# The momentum at which the positivity condition recovers

A Dirac electron bound to a point nucleus of charge $Z$ can be computed on a grid in momentum $p$. On a fine enough grid, an energy in the gap is certain to lie below all bound levels if a positivity condition holds there for every $p$. This excludes the false partner, a copy of a level of $-\kappa$ that some radial lattices produce at $+\kappa$ ($\kappa$ is the Dirac angular quantum number). For each panel, read the lowest point of the orange curve and the momentum $p_*$ at which the curve returns to the top edge, $E=c^2$.

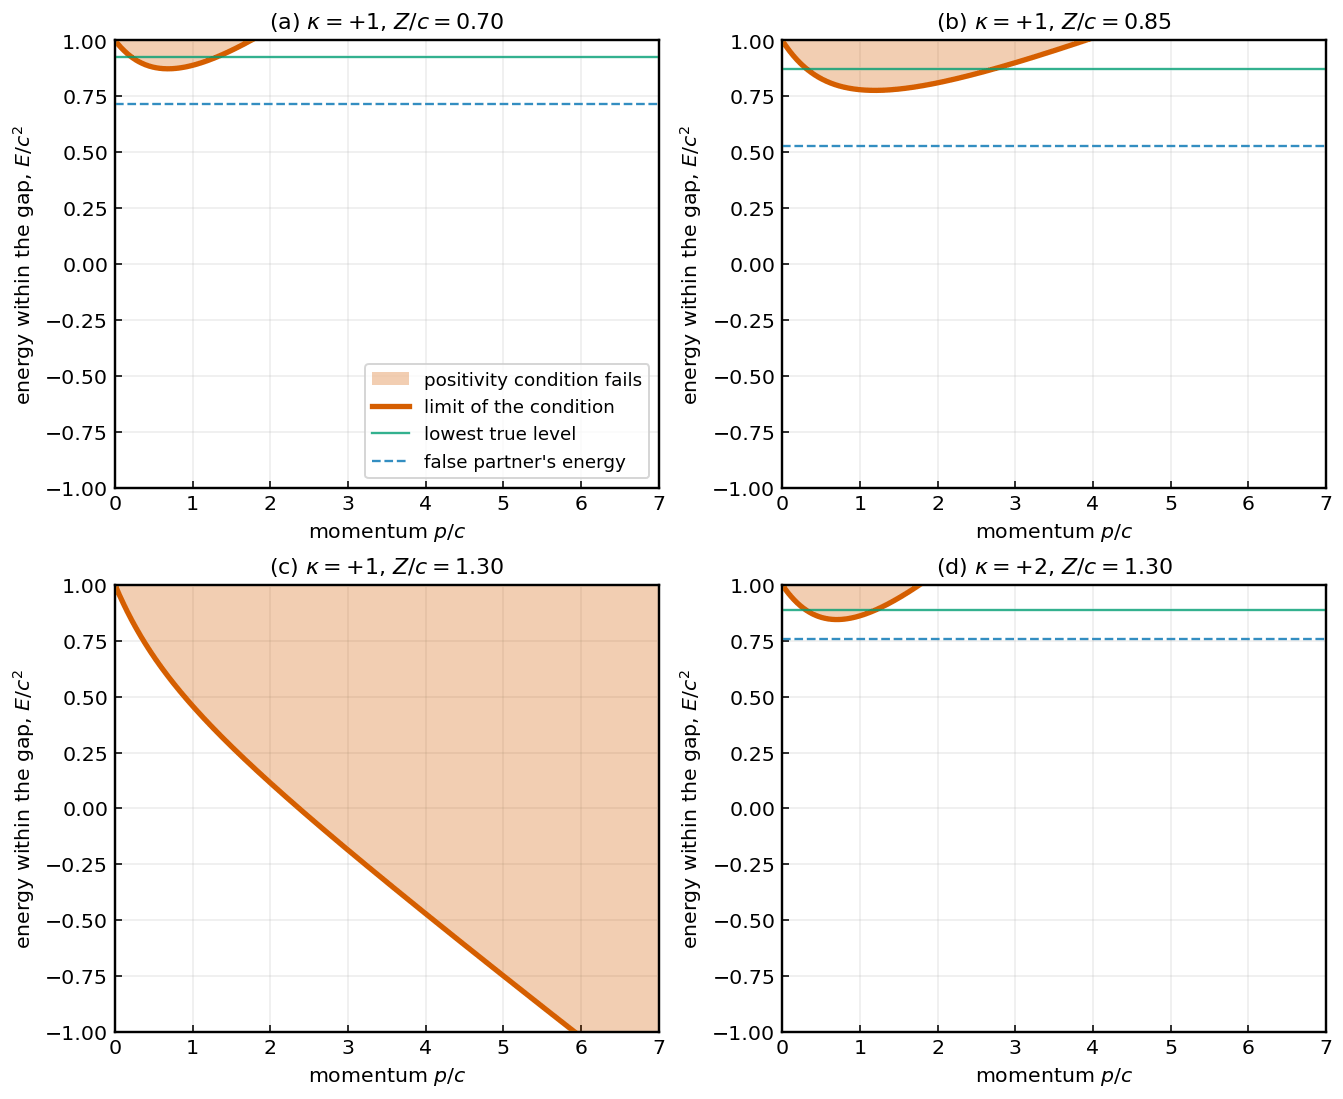

Heights are good to about 0.02 and momenta to about 0.1. One cell is left for you.

| panel | $\kappa$ | $Z/c$ | lowest $E/c^2$ | return $p_*/c$ |
|---|---:|---:|---:|---:|
| (a) | +1 | 0.70 | 0.87 | 1.8 |
| (b) | +1 | 0.85 | 0.78 | 3.9 |
| (d) | +2 | 1.30 | 0.85 | … |

From (a) to (b) the charge rises by 21%, yet the return momentum more than doubles. At the top edge the condition reduces to

$$p^2\left(c^2-\frac{Z^2}{\kappa^2}\right)>2k\,c^2Zp,$$

where $k$ is a constant that depends only on the orbital number of the upper component. Kinetic coupling and Coulomb attraction both contribute terms in $p^2$, and only their difference can overcome the linear term on the right. Hence

$$\frac{p_*}{c}=\frac{2k\,(Z/c)}{1-(Z/c\kappa)^2}.$$

The readings can test this, since $2k$ must come out the same for both $\kappa=+1$ panels:

- (a) $1.8\times0.51/0.70=1.31\pm0.07$
- (b) $3.9\times0.2775/0.85=1.27\pm0.03$

They agree, and the exact value is $4/\pi=1.273$. Most of the growth comes from the denominator, which shrinks by a factor of 1.84; the numerator supplies only 1.21.

The law also settles what lies beyond the right edge of panel (c). There $1-1.3^2=-0.69$, so no positive $p_*$ exists, and a longer momentum axis would never show a return. Panel (d) has the same charge, but $\kappa=+2$ makes the denominator $0.5775$, and the pocket closes.

**A new case.** Keep $\kappa=+2$ and raise the charge to $Z/c=1.70$ (like 1.30, far beyond any known nucleus). The constant $k$ is unchanged, so your reading from (d) is enough:

$$\frac{p_*^{\rm new}}{p_*^{(d)}}=\frac{1.70/0.2775}{1.30/0.5775}=2.72.$$

Multiply, and compare with the exact coefficient $2k=\pi/4$, which gives $p_*/c=4.8$. The pocket would still close within the plotted range, although the charge is twice that of panel (b). What matters most near the limit is how close $Z/c$ comes to $|\kappa|$.